# Residence-time limit on doping abruptness in epitaxy

When the dopant feed to an epitaxial reactor is shut, the chamber still holds dopant, and the crystal goes on growing while that dopant is flushed out. The decay in time is thereby recorded as a tail in depth. For a well-mixed chamber of gas residence time $\tau$, linear incorporation and a constant growth rate $R$, we show that the tail is $N_0\exp[-z/(R\tau)]$ and that one decade of decay takes a thickness of 2.303 $R\tau$. We then show that no feed programme gives a steeper fall under the same premises, and apply the result to a p⁺ to p⁻ transition in boron-doped diamond.

## Conventions and premises

The time $t=0$ is the moment at which the changed feed reaches the chamber inlet. The coordinate $z$ points along the growth direction, and $z=0$ is the position of the crystal surface at $t=0$. The heavily doped layer is grown first and lies at $z<0$.

$N(z)$ is the number of dopant atoms per unit volume of solid, whether ionised or not. The gas composition $x$ is the number of dopant atoms in the chamber gas, in whatever chemical form, divided by the number of gas molecules. The same ratio in the feed is $x_{\mathrm{in}}(t)$, a piecewise continuous function. Because $x$ counts atoms, a reaction that turns one dopant-bearing gas species into another does not enter the dopant balance.

The premises are the following.

- **P1. Steady ideal gas.** The chamber has volume $V$ and holds an ideal gas at constant, uniform pressure $p$ and temperature $T$. Reactions do not change the number of molecules, so molecules enter and leave at the same constant rate $\Phi$. A change of dopant feed is made up by carrier gas and leaves $\Phi$ unchanged.
- **P2. Perfect mixing.** The composition $x(t)$ is the same throughout the chamber, including the exhaust port and the gas at the growth surface.
- **P3. Removal through the exhaust.** The walls neither take up nor release dopant, and the uptake by the crystal is left out of the gas balance. Step 7 restores the uptake and gives its size.
- **P4. Linear incorporation.** The solid formed at time $t$ has dopant concentration $Kx(t)$, with a constant $K$. The surface stores no dopant for later incorporation.
- **P5. Constant growth rate.** The surface is planar and advances at a speed $R$ that depends neither on time nor on $x$.
- **P6. Frozen profile.** Dopant atoms do not move once they are in the solid.
- **P7. Steady initial state.** Before $t=0$ the feed and the chamber both have composition $x_0$, so the layer at $z<0$ has the concentration $N_0=Kx_0$.

## Step 1. The residence time

By P1 the chamber holds $M=pV/(k_BT)$ molecules, where $k_B$ is the Boltzmann constant. We specify the total flow as a volume flow $Q$ referred to a standard pressure $p_s$ and a standard temperature $T_s$. The ideal gas law at those conditions gives $\Phi=p_sQ/(k_BT_s)$. We define the residence time as the content divided by the throughput:

$$\tau=\frac{M}{\Phi}=\frac{V}{Q}\,\frac{p}{p_s}\,\frac{T_s}{T}. \tag{1}$$

The last two factors convert the standard volume flow to the volume flow at chamber conditions.

This $\tau$ is the mean time that a molecule spends in the chamber. In an interval $dt$ the exhaust removes $\Phi\,dt$ of the $M$ molecules. By P2 each molecule is equally likely to be among them, whatever its time of entry, so its probability of leaving is $dt/\tau$. The probability $P(t)$ that it is still inside a time $t$ after entry therefore obeys $dP/dt=-P/\tau$ with $P(0)=1$, whence $P=e^{-t/\tau}$. The probability density of the stay is $-dP/dt$, and integration by parts gives its mean:

$$\int_0^\infty t\,\frac{e^{-t/\tau}}{\tau}\,dt=\int_0^\infty e^{-t/\tau}\,dt=\tau .$$

## Step 2. The dopant balance in the gas

The chamber gas contains $Mx$ dopant atoms. The feed brings in $\Phi x_{\mathrm{in}}$ atoms per unit time. The exhaust has the chamber composition by P2 and removes $\Phi x$ atoms per unit time. By P3 there is no further term, so

$$\frac{d(Mx)}{dt}=\Phi x_{\mathrm{in}}-\Phi x .$$

Since $M$ is constant, division by $\Phi$ gives

$$\tau\,\frac{dx}{dt}=x_{\mathrm{in}}(t)-x . \tag{2}$$

To solve this equation, move $x$ to the left and multiply by $e^{t/\tau}/\tau$. The left side becomes a total derivative:

$$\frac{d}{dt}\left(x\,e^{t/\tau}\right)=\frac{x_{\mathrm{in}}(t)}{\tau}\,e^{t/\tau}.$$

Integrating from $0$ to $t$, with $x(0)=x_0$ from P7, and multiplying by $e^{-t/\tau}$ gives

$$x(t)=x_0\,e^{-t/\tau}+\frac{1}{\tau}\int_0^t x_{\mathrm{in}}(t')\,e^{-(t-t')/\tau}\,dt' . \tag{3}$$

The first term is what remains of the dopant present at $t=0$. The second is the dopant fed since then, each portion weighted by its probability of not yet having left.

## Step 3. From time to depth

By P5 the surface stands at $z=Rt$, so the plane at height $z$ is formed at the time $t=z/R$. By P4 it receives the concentration $Kx(z/R)$, and by P6 it keeps that concentration. The finished profile is therefore

$$N(z)=K\,x(z/R). \tag{4}$$

The chain rule gives $dN/dz=(K/R)\,dx/dt$. Multiplying (2) by $K$ then turns it into an equation for the profile:

$$\lambda\,\frac{dN}{dz}=N_{\mathrm{in}}(z)-N,\qquad \lambda=R\tau . \tag{5}$$

Here $N_{\mathrm{in}}(z)=Kx_{\mathrm{in}}(z/R)$ is the profile that would result if the chamber followed the feed without delay. The length $\lambda$ is the thickness grown in one residence time.

## Step 4. The tail and the thickness per decade

Let the feed stop, so that $x_{\mathrm{in}}=0$ for $t>0$. The integral in (3) vanishes, and (4) with $N_0=Kx_0$ gives

$$\boxed{N(z)=N_0\exp\left(-\frac{z}{R\tau}\right)},\qquad z\ge 0 . \tag{6}$$

For two planes a distance $\Delta z$ apart, $N(z+\Delta z)/N(z)=e^{-\Delta z/\lambda}$, independently of $z$. Setting this ratio equal to $1/10$ and taking the natural logarithm gives the thickness per decade:

$$\boxed{z_{10}=R\tau\ln 10}. \tag{7}$$

The factor $\ln 10$ is 2.303. A plot of $\log_{10}N$ against $z$ is thus a straight line of slope $-1/z_{10}$, and every decade costs the same thickness.

Neither $K$ nor $x_0$ appears in (7). The efficiency of incorporation sets the height of the profile and has no effect on its logarithmic slope. Inserting (1) shows that $z_{10}$ is proportional to $RpV/(QT)$: at fixed values of the other quantities, it is halved by doubling the flow or by halving the growth rate.

## Step 5. Why the tail is a limit

A feed cannot contain a negative amount of dopant, so $x_{\mathrm{in}}\ge0$. The integral in (3) is then non-negative, and for every feed programme

$$N(z)\ge N_0\,e^{-z/\lambda}. \tag{8}$$

Equality at a given $z$ requires the feed to have been shut throughout the interval $0<t<z/R$. The bound also has a local form. Dividing (5) by $-\lambda N$ gives

$$-\frac{d\ln N}{dz}=\frac{1}{\lambda}\left(1-\frac{N_{\mathrm{in}}}{N}\right)\le\frac{1}{\lambda}.$$

No part of the profile can therefore fall by a decade in less than $z_{10}$.

As an example, let the feed be ramped down over a time $t_r$, with $x_{\mathrm{in}}=x_0(1-t/t_r)$ for $0<t<t_r$ and zero afterwards. Integration by parts gives

$$\frac{1}{\tau}\int_0^{t_r}\left(1-\frac{t'}{t_r}\right)e^{t'/\tau}\,dt'=-1+\frac{\tau}{t_r}\left(e^{t_r/\tau}-1\right),$$

so that (3) and (4) yield, for $z\ge Rt_r$,

$$N(z)=N_0\,\frac{\tau}{t_r}\left(e^{t_r/\tau}-1\right)e^{-z/\lambda}.$$

The factor multiplying $N_0e^{-z/\lambda}$ exceeds 1, because $e^u-1>u$ for $u>0$, and it tends to 1 as $t_r\to0$. A faster valve brings the profile closer to (6) and leaves the decay length unchanged.

Now let the aim be a lightly doped layer of concentration $N_1$, with $0<N_1<N_0$. By (8) this level cannot be reached in less than

$$z_{\min}=\lambda\ln\frac{N_0}{N_1}=z_{10}\log_{10}\frac{N_0}{N_1}. \tag{9}$$

This minimum can be attained. Keep the feed shut until $t=\tau\ln(N_0/N_1)$, when the chamber composition has fallen to $x_1=N_1/K$, and then set the feed to $x_1$. From that moment the right side of (2) is zero, and the concentration stays at $N_1$.

If the transition has to fit within a thickness $z_{\max}$, the condition $z_{\min}\le z_{\max}$ and (1) require a flow

$$Q\ge\frac{RV}{z_{\max}}\,\frac{p}{p_s}\,\frac{T_s}{T}\,\ln\frac{N_0}{N_1}. \tag{10}$$

## Step 6. A single step to a finite doping level

Suppose that the feed is instead switched directly from $x_0$ to $x_1$ at $t=0$. The integral term in (3) is then $x_1(1-e^{-t/\tau})$. With $\Delta N=N_0-N_1$, equation (4) gives

$$N(z)=N_1+\Delta N\,e^{-z/\lambda}. \tag{11}$$

In this case it is the excess $N-N_1$ that falls by one decade in each thickness $z_{10}$. We call the transition complete when the excess has dropped to a fraction $\delta$ of $N_1$, where $0<\delta<\Delta N/N_1$. Solving $\Delta N e^{-z/\lambda}=\delta N_1$ gives

$$z_\delta=\lambda\ln\frac{\Delta N}{\delta N_1}. \tag{12}$$

The number of excess dopant atoms per unit area in the whole tail is

$$\Sigma=\int_0^\infty\Delta N\,e^{-z/\lambda}\,dz=\Delta N\,\lambda . \tag{13}$$

The thickness of the transition thus grows with the logarithm of $\Delta N$, whereas its dopant content grows in proportion to $\Delta N$.

The reverse step, from $N_1$ up to $N_0$, follows from (11) by exchanging the two levels: $N=N_0-\Delta N e^{-z/\lambda}$. For $N_0>2N_1$ it comes within a factor of two of its final level at $z=\lambda\ln(2\Delta N/N_0)$, which is less than $\lambda\ln2$ however large the ratio $N_0/N_1$. The falling step comes within a factor of two of its final level at $z=\lambda\ln(\Delta N/N_1)$, which grows without bound with that ratio. On a logarithmic concentration scale, a falling edge that spans many decades is therefore wider than the corresponding rising edge, although both have the same $\lambda$.

## Step 7. Relaxing two premises

**A pause in growth (P5).** Let growth stop for a time $t_p$, beginning when the feed is switched to $x_1$. Assume that the flow continues, that the surface neither grows nor is etched during the pause, and that growth resumes at once with the same $R$ and $K$. Equation (2) still holds, but the plane at $z>0$ is now formed at $t=t_p+z/R$. Hence

$$N(z)=N_1+\Delta N\,e^{-t_p/\tau}\,e^{-z/\lambda}. \tag{14}$$

The pause multiplies the height and the dopant content of the tail by $e^{-t_p/\tau}$ and leaves its decay length unchanged. The first plane grown after the pause meets the tolerance $\delta$ if

$$t_p\ge\tau\ln\frac{\Delta N}{\delta N_1}=\frac{z_\delta}{R}. \tag{15}$$

The profile then has a jump at $z=0$. This does not contradict (8), which was derived for uninterrupted growth.

**An additional sink (P3).** Let dopant also be removed irreversibly from the gas at a rate $Sx$, with $S$ constant. The balance becomes $M\,dx/dt=\Phi x_{\mathrm{in}}-(\Phi+S)x$. After the feed stops, $x$ decays exponentially with the time constant

$$\tau'=\frac{M}{\Phi+S}=\frac{\tau}{1+b},\qquad b=\frac{S}{\Phi}, \tag{16}$$

and (6) and (7) hold with $\tau'$ in place of $\tau$, where $N_0$ remains the concentration grown just before the switch.

The growing crystal is such a sink. A growth area $A$ adds a volume $RA$ of solid per unit time, containing $KxRA$ dopant atoms. Thus $S=KRA$, and with $K=N_0/x_0$, where $x_0$ is the chamber composition before the switch,

$$b=\frac{N_0RA}{\Phi x_0}. \tag{17}$$

The uptake shortens the decay length by the fraction $b/(1+b)$, which is less than $b$. Leaving it out in P3 therefore requires $b\ll1$.

## Step 8. The tail in a depleted drift layer

Let the dopant be an acceptor, and let the profile (11) be grown to a thickness $W$ on a semi-infinite layer of concentration $N_0$. A planar, reverse-biased Schottky contact lies at $z=W$. We use the depletion approximation with a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and no donors. Between a depletion edge $z_d$ and the contact, each acceptor carries the charge $-q$, where $q$ is the elementary charge, and there are no holes. Below $z_d$ the field is zero.

The field points along $-z$, and by Gauss's law its magnitude obeys $dE/dz=qN/\varepsilon$. For $z_d\ge0$, integration of (11) from $z_d$ gives

$$E(z)=\frac{q}{\varepsilon}\left[N_1(z-z_d)+\Delta N\,\lambda\left(e^{-z_d/\lambda}-e^{-z/\lambda}\right)\right]. \tag{18}$$

We prescribe the field at the contact, $E(W)=E_s$. As a function of $z_d$, $E(W)$ decreases monotonically and vanishes at $z_d=W$. The condition therefore fixes a unique $z_d$ between $0$ and $W$, provided that $\varepsilon E_s/q$ is less than the number of acceptors per unit area in the layer.

The potential drop $U$, built-in and applied parts together, is the integral of (18) from $z_d$ to $W$. With the depleted width $w=W-z_d$,

$$U=\frac{q}{\varepsilon}\left\{\frac{N_1w^2}{2}+\Delta N\,\lambda\,e^{-z_d/\lambda}\left[w-\lambda\left(1-e^{-w/\lambda}\right)\right]\right\}. \tag{19}$$

For comparison, take an abrupt transition with the same $W$ and $E_s$. Its field falls linearly from $E_s$ at the contact to $E_0=E_s-qN_1W/\varepsilon$ at $z=0$, and we assume $E_0>0$. It then falls to zero over a distance $\varepsilon E_0/(qN_0)$ in the heavily doped layer. The areas of the trapezium and the triangle add to

$$U_{\mathrm{ab}}=\frac{(E_s+E_0)W}{2}+\frac{\varepsilon E_0^2}{2qN_0}. \tag{20}$$

Both fields start from $E_s$ at the contact, and the profile with the tail has the larger $N$ at every $z$ between $0$ and $W$. Its field therefore falls faster with distance from the contact, and $U<U_{\mathrm{ab}}$. At a given contact field, the tail lowers the voltage that the layer supports.

## Numerical illustration: a p⁺ to p⁻ transition in diamond

Boron-doped diamond is grown at 2 µm per hour, that is, $R$ = 0.556 nm/s. Flows are referred to $T_s$ = 273.15 K and $p_s$ = 101.325 kPa. The reactor and the layer are a model obeying P1 to P7, with the assumed parameters below, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Chamber volume $V$ | 5000 cm³ |
| Pressure $p$ | 15 kPa |
| Uniform gas temperature $T$ | 600 K |
| Total standard flow $Q$ | 500 cm³ per minute |
| Boron in the p⁺ layer, $N_0$ | 3 × 10²⁰ cm⁻³ |
| Boron in the p⁻ layer, $N_1$ | 10¹⁶ cm⁻³ |
| Initial gas composition $x_0$ | 0.0001 |
| Growth area $A$ | 0.25 cm² |
| Thickness of the p⁻ layer, $W$ | 2 µm |
| Field at the contact, $E_s$ | 3 × 10⁶ V/cm |

**Decay length.** The chamber holds $M$ = 9.05 × 10²¹ molecules, and the throughput is $\Phi$ = 2.24 × 10²⁰ molecules per second. Equation (1) gives $\tau$ = 40.4 s, so $\lambda$ = 22.5 nm. By (7), one decade of decay takes

$z_{10}$ = **51.7 nm**.

Equation (17) gives $b$ = 1.9 × 10⁻⁴, so the uptake by the crystal changes this thickness by less than one part in a thousand.

**Width of the transition.** The two doping levels are 4.48 decades apart. By (9), no feed programme joins them in less than $z_{\min}$ = 232 nm. To fit the transition within $z_{\max}$ = 50 nm at the same growth rate, pressure, volume and temperature, (10) demands a standard flow of at least 2320 cm³ per minute.

The straight flanks of the boron profiles $N(z)$, plotted on a logarithmic scale at fixed $R$, $p$, $V$ and $T$, are the steepest fall that each flow allows. At $Q$ = 500 cm³ per minute the fastest programme, which keeps the feed shut until $N_1$ is reached, meets that level at 232 nm, while the single step (11) follows the same line at first and then bends away to approach $N_1$ gradually. Raising the flow to 2320 cm³ per minute steepens the flank so that it ends at 50 nm.

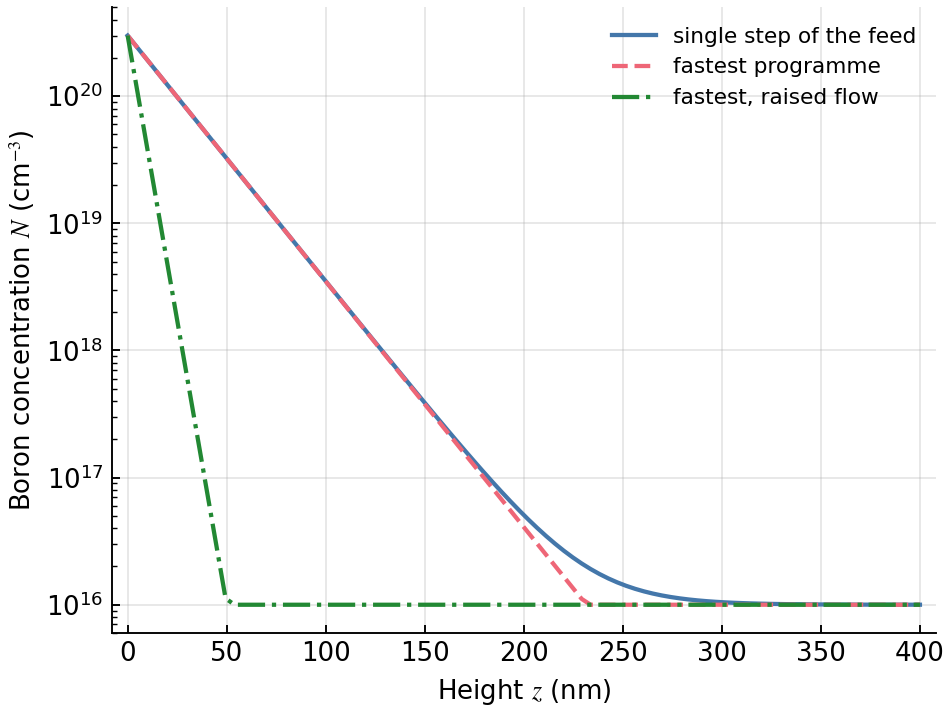

For a single step of the feed, (11) gives the following profile.

| $z$ (nm) | Time after the switch (s) | Excess $N-N_1$ (cm⁻³) | $N$ (cm⁻³) |
|---|---|---|---|
| 50 | 90 | 3.24 × 10¹⁹ | 3.24 × 10¹⁹ |
| 100 | 180 | 3.50 × 10¹⁸ | 3.51 × 10¹⁸ |
| 150 | 270 | 3.78 × 10¹⁷ | 3.88 × 10¹⁷ |
| 200 | 360 | 4.08 × 10¹⁶ | 5.08 × 10¹⁶ |
| 300 | 540 | 4.76 × 10¹⁴ | 1.05 × 10¹⁶ |

With a tolerance $\delta$ = 0.1, equation (12) places the end of the transition at $z_\delta$ = 283 nm. By (13) the tail holds $\Sigma$ = 6.74 × 10¹⁴ boron atoms per cm². This is 337 times the intended content of the whole p⁻ layer, $N_1W$ = 2.00 × 10¹² cm⁻².

**Effect on the drift layer.** We take the static dielectric constant of diamond as $\varepsilon_r$ = 5.7 (compiled value at 300 K, Ioffe Institute). The contact field then corresponds to a depleted acceptor content $\varepsilon E_s/q$ = 9.45 × 10¹² cm⁻². This exceeds $N_1W$ and is less than the content of the layer with its tail, so both conditions of Step 8 are met.

Solving (18) with $E(W)=E_s$ puts the depletion edge at $z_d$ = 101 nm, inside the tail. Equation (19) gives $U$ = 507 V, against $U_{\mathrm{ab}}$ = 537 V from (20). The tail thus costs 5.5 % of the voltage at this contact field. By (15), a growth pause of 510 s after the switch brings the entire p⁻ layer within the tolerance $\delta$.